**Prediction: the factor ½ in the second-order term is miscoded as 0.51.**

Douglas-Kroll-Hess theory decouples electron states from negative-energy states order by order in the potential. DKH1 leaves out the second-order term $H_2$; DKH2 includes it. Here both are compared with the Dirac matrix for one s-type Gaussian in a potential $-Z/r$, with the speed of light lowered to $c=2$ atomic units (physically 137) to enlarge the errors.

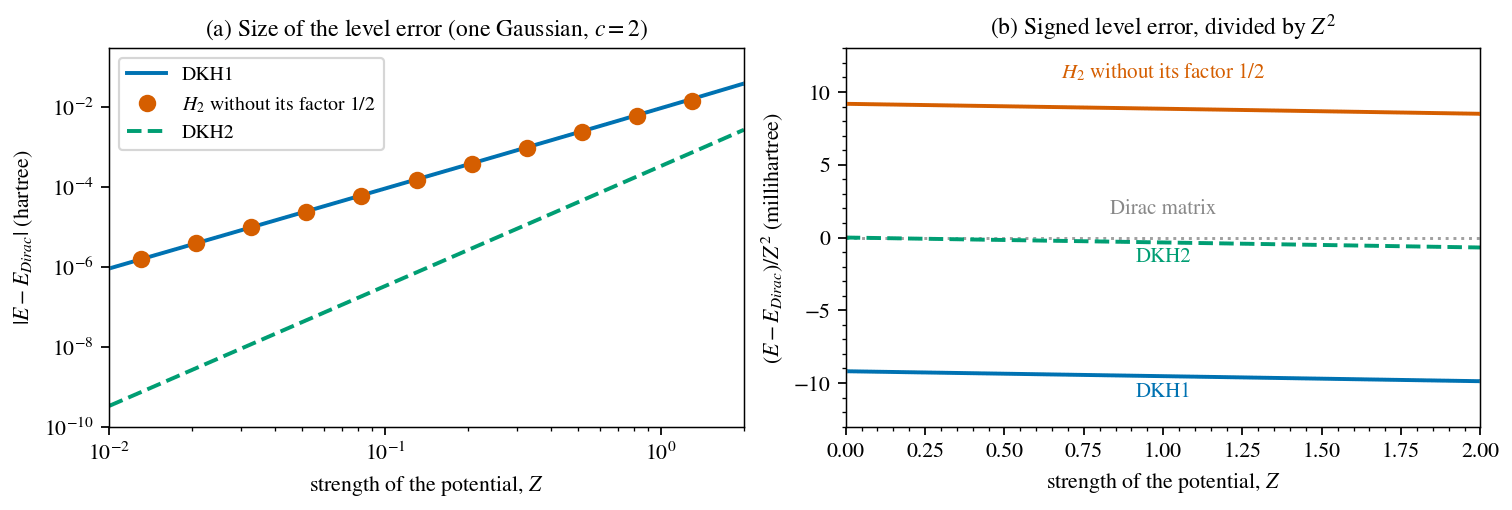

Start with the orange line in panel (b). Its code uses 1 instead of ½, so it adds $H_2$ once too often. Using 0.51 makes one fiftieth of that mistake. Because $H_2$ scales exactly as $Z^2$, the miscoded line should be the teal one raised everywhere by a fiftieth of the vertical distance from teal to orange, or about 0.18 millihartree.

That small lift matters because the teal line starts at zero and slopes downward. The raised line starts above zero and crosses it where teal has fallen by 0.18 millihartree. Taking the slope from teal's depth at the right edge puts the crossing near $Z=0.5$.

On the logarithmic axes of panel (a), the new curve should then have three parts:

- **Small $Z$:** it runs parallel to the blue line, a factor of 50 below it, with slope 2. At the left edge it starts about halfway between blue and teal.
- **Near $Z=0.5$:** it plunges in a narrow dip, where the coding fault cancels the genuine third-order error.
- **Large $Z$:** it climbs out more steeply than teal and approaches it from below. At $Z=2$ the faulty code is closer to the Dirac level than correct DKH2, by roughly a quarter of the error.

An order test run only at $Z=1$ and $Z=2$ would therefore mislead twice. The errors would be smaller than those of the correct code, and their ratio would give a power of about 3.7, which could pass for better than third-order behaviour. The quadratic fault shows itself only well to the left of the dip.

The sign of the fault matters too. With 0.49, the teal line is lowered instead of raised and never meets zero in the plotted range. Panel (a) would then show no dip, only a gradual bend from slope 2 towards slope 3.

For small positive faults, the dip moves left in proportion to the excess in the coefficient: 0.501 should put it near $Z=0.05$. The smallest $Z$ in the test thus sets how small a coefficient error it can expose, provided that the level differences remain above rounding noise.